# How does the intrinsic superconducting diode efficiency behave near $T_c$?

## Question

I model a few-layer NbSe₂ constriction in a perpendicular magnetic field as a thin, narrow strip with the Ginzburg–Landau free-energy density

$$f=a(q)|\psi|^2+\tfrac12 b(q)|\psi|^4,$$

$$a(q)=-t+a_2q^2+a_3q^3,\qquad b(q)=b_0(1+b_1q).$$

Here $q$ is the pair wavenumber measured from the minimum of $a$, and $t=\alpha(T_c-T)$. The constants $\alpha$, $a_2$ and $b_0$ are positive. Let $j_c^+$ and $j_c^-$ be the magnitudes of the depairing current densities in the two directions. What is the efficiency

$$\eta=\frac{j_c^+-j_c^-}{j_c^++j_c^-}$$

just below $T_c$, and does $b_1$ enter at the same order as $a_3$? I would like two independent derivations, with the assumptions of each.

## Answer

Both coefficients enter at the same order:

$$\boxed{\eta=a_3\sqrt{\frac{t}{3a_2^3}}-b_1\sqrt{\frac{t}{12a_2}}+O(t^{3/2})}$$

The first derivation fixes the wavenumber and finds the extrema of the current. The second fixes the current and finds where the superconducting minimum of the thermodynamic potential disappears.

### Conventions and scaling

The strip runs along $x$. The coefficients are averages over its width at fixed field, and $T_c$ is the transition temperature in that field. All temperature dependence is placed in $t>0$.

The pair charge is $-2e$ with $e>0$. If $\varphi$ is the phase of $\psi$ and $A_x$ the vector potential on the centre line, define the gauge-invariant wavenumber

$$K=-\left(\partial_x\varphi+\frac{2e}{\hbar}A_x\right),\qquad q=K-K_0,$$

where $K_0$ is the position of the minimum of $a$. The current density along $+x$ is then

$$j=-\frac{\partial f}{\partial A_x}=\frac{2e}{\hbar}\,\frac{\partial f}{\partial q}\bigg|_{|\psi|}.$$

A term linear in $K$ has been absorbed into $K_0$. Such a term produces no diode effect by itself, because $f$ is even in $q$ when $a_3=b_1=0$.

Introduce the coherence length $\xi=\sqrt{a_2/t}$ and the scaled variables

$$u=q\xi,\qquad n=\frac{b_0|\psi|^2}{t},\qquad J=\frac{j}{j_0},\qquad j_0=\frac{2e}{\hbar}\frac{t^2\xi}{b_0}.$$

Then $f=(t^2/b_0)\,g$ and $J=\partial g/\partial u$, with

$$g(n,u)=(-1+u^2+\epsilon u^3)\,n+\tfrac12(1+\beta u)\,n^2, \tag{1}$$

$$\epsilon=\frac{a_3}{a_2\xi}=a_3\sqrt{\frac{t}{a_2^3}},\qquad \beta=\frac{b_1}{\xi}=b_1\sqrt{\frac{t}{a_2}}. \tag{2}$$

Both parameters vanish as $t^{1/2}$, so an expansion in $\epsilon$ and $\beta$ is an expansion about $T_c$. Below, $O(2)$ stands for terms of second or higher order in them. We follow the solution that reduces to $u=0$, $n=1$ when $J$, $\epsilon$ and $\beta$ vanish.

### Derivation 1: extrema of the current at imposed wavenumber

At fixed $u$, the condition $\partial g/\partial n=0$ gives the amplitude and the minimised free energy:

$$n(u)=\frac{1-u^2-\epsilon u^3}{1+\beta u},\qquad g_{\min}(u)=-\frac{(1-u^2-\epsilon u^3)^2}{2(1+\beta u)}. \tag{3}$$

Since $g$ is stationary in $n$, the partial derivative that defines the current equals the total derivative, $J=dg_{\min}/du$. Expanding (3),

$$g_{\min}=-\tfrac12(1-u^2)^2+\epsilon u^3(1-u^2)+\tfrac12\beta u(1-u^2)^2+O(2).$$

Differentiation gives $J=J_0(u)+J_1(u)+O(2)$, where

$$J_0=2u(1-u^2),\qquad J_1=\epsilon(3u^2-5u^4)+\tfrac12\beta(1-6u^2+5u^4).$$

The odd function $J_0$ has its extrema where $J_0'=2-6u^2=0$:

$$u_\pm=\pm\frac1{\sqrt3},\qquad J_0(u_\pm)=\pm\frac{4}{3\sqrt3}.$$

Because $J_0''(u_\pm)=-12u_\pm\neq0$, the perturbation moves each extremum by an amount of first order. Because $J_0'(u_\pm)=0$, that displacement changes the extremal value at second order. The first-order change is therefore $J_1$ evaluated at the unperturbed positions:

$$J_1(u_\pm)=\epsilon\left(1-\frac59\right)+\frac\beta2\left(1-2+\frac59\right)=\frac29(2\epsilon-\beta).$$

As $J_1$ is even, the maximum and the minimum move in the same direction. Calling the maximum $J_c^+$ and the minimum $-J_c^-$, we have

$$J_c^\pm=\frac{4}{3\sqrt3}\pm\frac29(2\epsilon-\beta)+O(2).$$

Their difference divided by their sum is, to first order,

$$\eta=\frac{2\epsilon-\beta}{2\sqrt3}=\frac{\epsilon}{\sqrt3}-\frac{\beta}{\sqrt{12}}. \tag{4}$$

Inserting (2) gives the two terms of the boxed formula.

### Derivation 2: loss of the minimum at imposed current

A source that holds $j$ fixed does the work $(\hbar/2e)\,j\,dq$ per unit volume when $q$ changes. The potential whose local minimum describes the superconducting state is therefore

$$G(n,u)=g(n,u)-Ju.$$

This time eliminate the wavenumber and keep the amplitude. The condition $\partial G/\partial u=0$ reads

$$J=2nu+3\epsilon nu^2+\tfrac12\beta n^2,$$

and one iteration solves it to first order:

$$u=\frac{J}{2n}-\frac{3\epsilon J^2}{8n^2}-\frac{\beta n}{4}+O(2).$$

Substitution into $G$ leaves a potential for the amplitude:

$$\tilde G(n)=-n+\frac{n^2}{2}-\frac{J^2}{4n}+\frac{\epsilon J^3}{8n^2}+\frac{\beta Jn}{4}+O(2). \tag{5}$$

The two terms odd in $J$ distinguish the current directions. The stationary points of (5) obey

$$4n^2\,\frac{d\tilde G}{dn}=4n^3-4n^2+J^2-\frac{\epsilon J^3}{n}+\beta Jn^2=0.$$

Multiply by $1+\epsilon J/n$. This factor is positive for small $\epsilon$ and $n$ of order one, so it changes neither the roots there nor the sign of the expression. It cancels the $1/n$ term, and to first order a cubic remains:

$$P(n)=4n^3+\big[(4\epsilon+\beta)J-4\big]n^2-4\epsilon Jn+J^2=0. \tag{6}$$

To identify its roots, set $\epsilon=\beta=0$. Then $P(0)=P(1)=J^2$ and $P(2/3)=J^2-16/27$, so for $0<J^2<16/27$ there is one positive root on each side of $n=2/3$. Since $P$ has the sign of $d\tilde G/dn$, the larger root is the superconducting minimum and the smaller one is a barrier. The critical current is reached when they merge, which makes the discriminant of (6) vanish.

For a cubic $c_3n^3+c_2n^2+c_1n+c_0$ the discriminant is

$$D=18c_3c_2c_1c_0-4c_2^3c_0-27c_3^2c_0^2+c_2^2c_1^2-4c_3c_1^3.$$

Here $c_1=-4\epsilon J$ is of first order, so the last two terms are $O(2)$. The first three give

$$\frac{D}{16}=72\epsilon J^3+\big[16-12(4\epsilon+\beta)J\big]J^2-27J^4+O(2).$$

The overall factor $J^2$ belongs to a double root at $n=0$ and is divided out. The merger near $n=2/3$ occurs at the solutions of

$$27J^2-12(2\epsilon-\beta)J-16=0. \tag{7}$$

The two roots of this quadratic are $J_c^+$ and $-J_c^-$. Vieta's formulas give their sum and product:

$$J_c^+-J_c^-=\frac49(2\epsilon-\beta),\qquad J_c^+J_c^-=\frac{16}{27}.$$

It follows that $(J_c^++J_c^-)^2=4J_c^+J_c^-+O(2)$, so $J_c^++J_c^-=8/(3\sqrt3)+O(2)$. Hence

$$\eta=\frac49(2\epsilon-\beta)\,\frac{3\sqrt3}{8}=\frac{2\epsilon-\beta}{2\sqrt3},$$

in agreement with (4).

### Temperature dependence

Equation (1) is unchanged when $u$, $\epsilon$ and $\beta$ all change sign, which implies $J_c^-(\epsilon,\beta)=J_c^+(-\epsilon,-\beta)$. The difference of the critical currents is thus odd in $(\epsilon,\beta)$ and their sum is even. The efficiency has no second-order term, and its remainder is $O(t^{3/2})$.

Define the length

$$\ell=\frac{a_3}{a_2}-\frac{b_1}{2},$$

so that $2\epsilon-\beta=2\ell/\xi$. Restoring the units gives, at leading order,

$$\frac{j_c^++j_c^-}{2}=\frac{8e\sqrt{a_2}}{3\sqrt3\,\hbar b_0}\,t^{3/2},\qquad j_c^+-j_c^-=\frac{16e\,\ell}{9\hbar b_0}\,t^2,\qquad \eta=\frac{\ell}{\sqrt3\,\xi}. \tag{8}$$

For $\ell\neq0$, the difference scales as $(T_c-T)^2$ and the efficiency as $(T_c-T)^{1/2}$. Positive $\ell$ makes the critical current larger along $+x$.

The relative weight of $a_3$ and $b_1$ can be checked by a change of normalisation. Replacing $\psi$ by $(1+\lambda q)\psi$ multiplies $a$ by $(1+\lambda q)^2$ and $b$ by $(1+\lambda q)^4$. The minimised free energy $-a^2/2b$ is unchanged, and so are the currents. At $t=0$ the replacement adds $2\lambda$ to $a_3/a_2$ and $4\lambda$ to $b_1$, which leaves $\ell$ unchanged as required.

For a numerical check, write $\tau=1-T/T_c$, so that $\xi=\xi_0/\sqrt\tau$ and $j_0=j_*\tau^{3/2}$ with constant $\xi_0$ and $j_*$. Take a model strip with the assumed parameters $\xi_0$ = 10 nm, $a_3/a_2$ = 2 nm and $b_1$ = 1 nm, giving $\ell$ = 1.5 nm. The results belong to this model and are not properties of NbSe₂. The numerical columns use the extrema of $dg_{\min}/du$ from (3), without expansion.

| $\tau$ | $\xi$ (nm) | $\eta$ from (8) (%) | $\eta$, numerical (%) | Relative difference (%) | $(j_c^+-j_c^-)/(j_*\tau^2)$, numerical |
|---|---|---|---|---|---|
| 0.1 | 31.6 | 2.739 | 2.752 | 0.47 | 0.1338 |
| 0.01 | 100 | 0.8660 | 0.8664 | 0.047 | 0.1334 |
| 0.001 | 316 | 0.2739 | 0.2739 | 0.0047 | 0.1333 |

The relative difference falls about tenfold from row to row, as a remainder of order $t^{3/2}$ implies. The last column approaches $8\ell/(9\xi_0)$ = 0.1333, the value given by (8).

The slope of $\eta$ against $\tau$ on logarithmic axes changes from 1/2 to 3/2 when the contributions of $a_3$ and $b_1$ cancel. With $\xi_0$ = 10 nm and $a_3/a_2$ = 2 nm held fixed, the numerical efficiency for $b_1$ = 1 nm ($\ell$ = 1.5 nm) lies on the line given by (8). Raising $b_1$ to 4 nm makes $\ell=0$ and leaves only the much smaller remainder of order $t^{3/2}$.

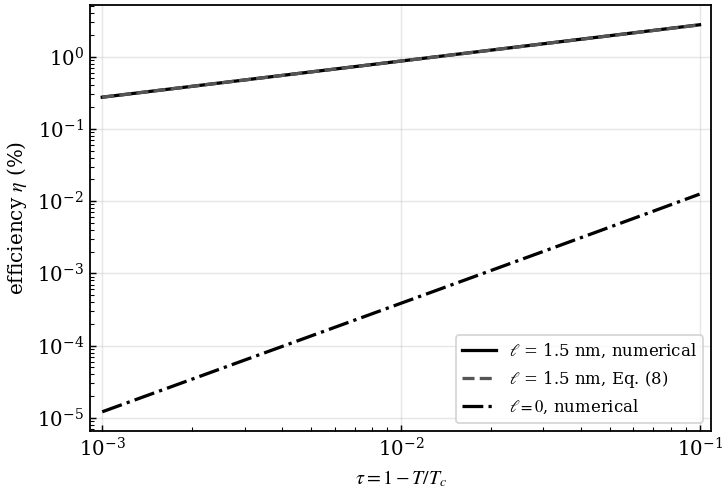

### What each route assumes

**Both routes** use these premises:

- The mean-field free energy has the stated form, with one order parameter carrying a single wavenumber.
- The amplitude is uniform along and across the strip. Vortices, the field of the current and heating are left out.
- The constriction is treated as a uniform section of length $L\gg\xi$, with its ends left out.
- The expansion parameters are small, which means $\xi\gg|a_3/a_2|$ and $\xi\gg|b_1|$.

**Route 1** takes the wavenumber as the controlled variable and lets the amplitude relax to its minimum at each $q$. It defines the critical currents as the extrema of the resulting $j(q)$. Its perturbative step needs those extrema to be nondegenerate, which $J_0''(u_\pm)\neq0$ ensures.

**Route 2** takes an ideal current source and assumes that the strip stays in its local minimum until that minimum disappears, with no thermal or quantum escape over the barrier. Eliminating $u$ requires $\partial_u^2G=n(2+6\epsilon u)>0$, which holds for small $\epsilon$. Its perturbative step needs a simple merger of two roots. This is ensured by $\partial_n^2P=8$ and $\partial_JP=2J\neq0$ at the unperturbed threshold.

The two definitions of the critical current are linked by the Hessian of $g$. With subscripts denoting partial derivatives, the relaxed amplitude obeys $dn/du=-g_{nu}/g_{nn}$, and so

$$\frac{dJ}{du}=g_{uu}-\frac{g_{nu}^2}{g_{nn}}=\frac{g_{nn}g_{uu}-g_{nu}^2}{g_{nn}}.$$

The numerator is also the Hessian determinant of $G$, and $g_{nn}=1+\beta u>0$. The current therefore reaches its extremum at the point where the minimum of $G$ loses its stability, and the two routes give the same critical currents at every order in $\epsilon$ and $\beta$.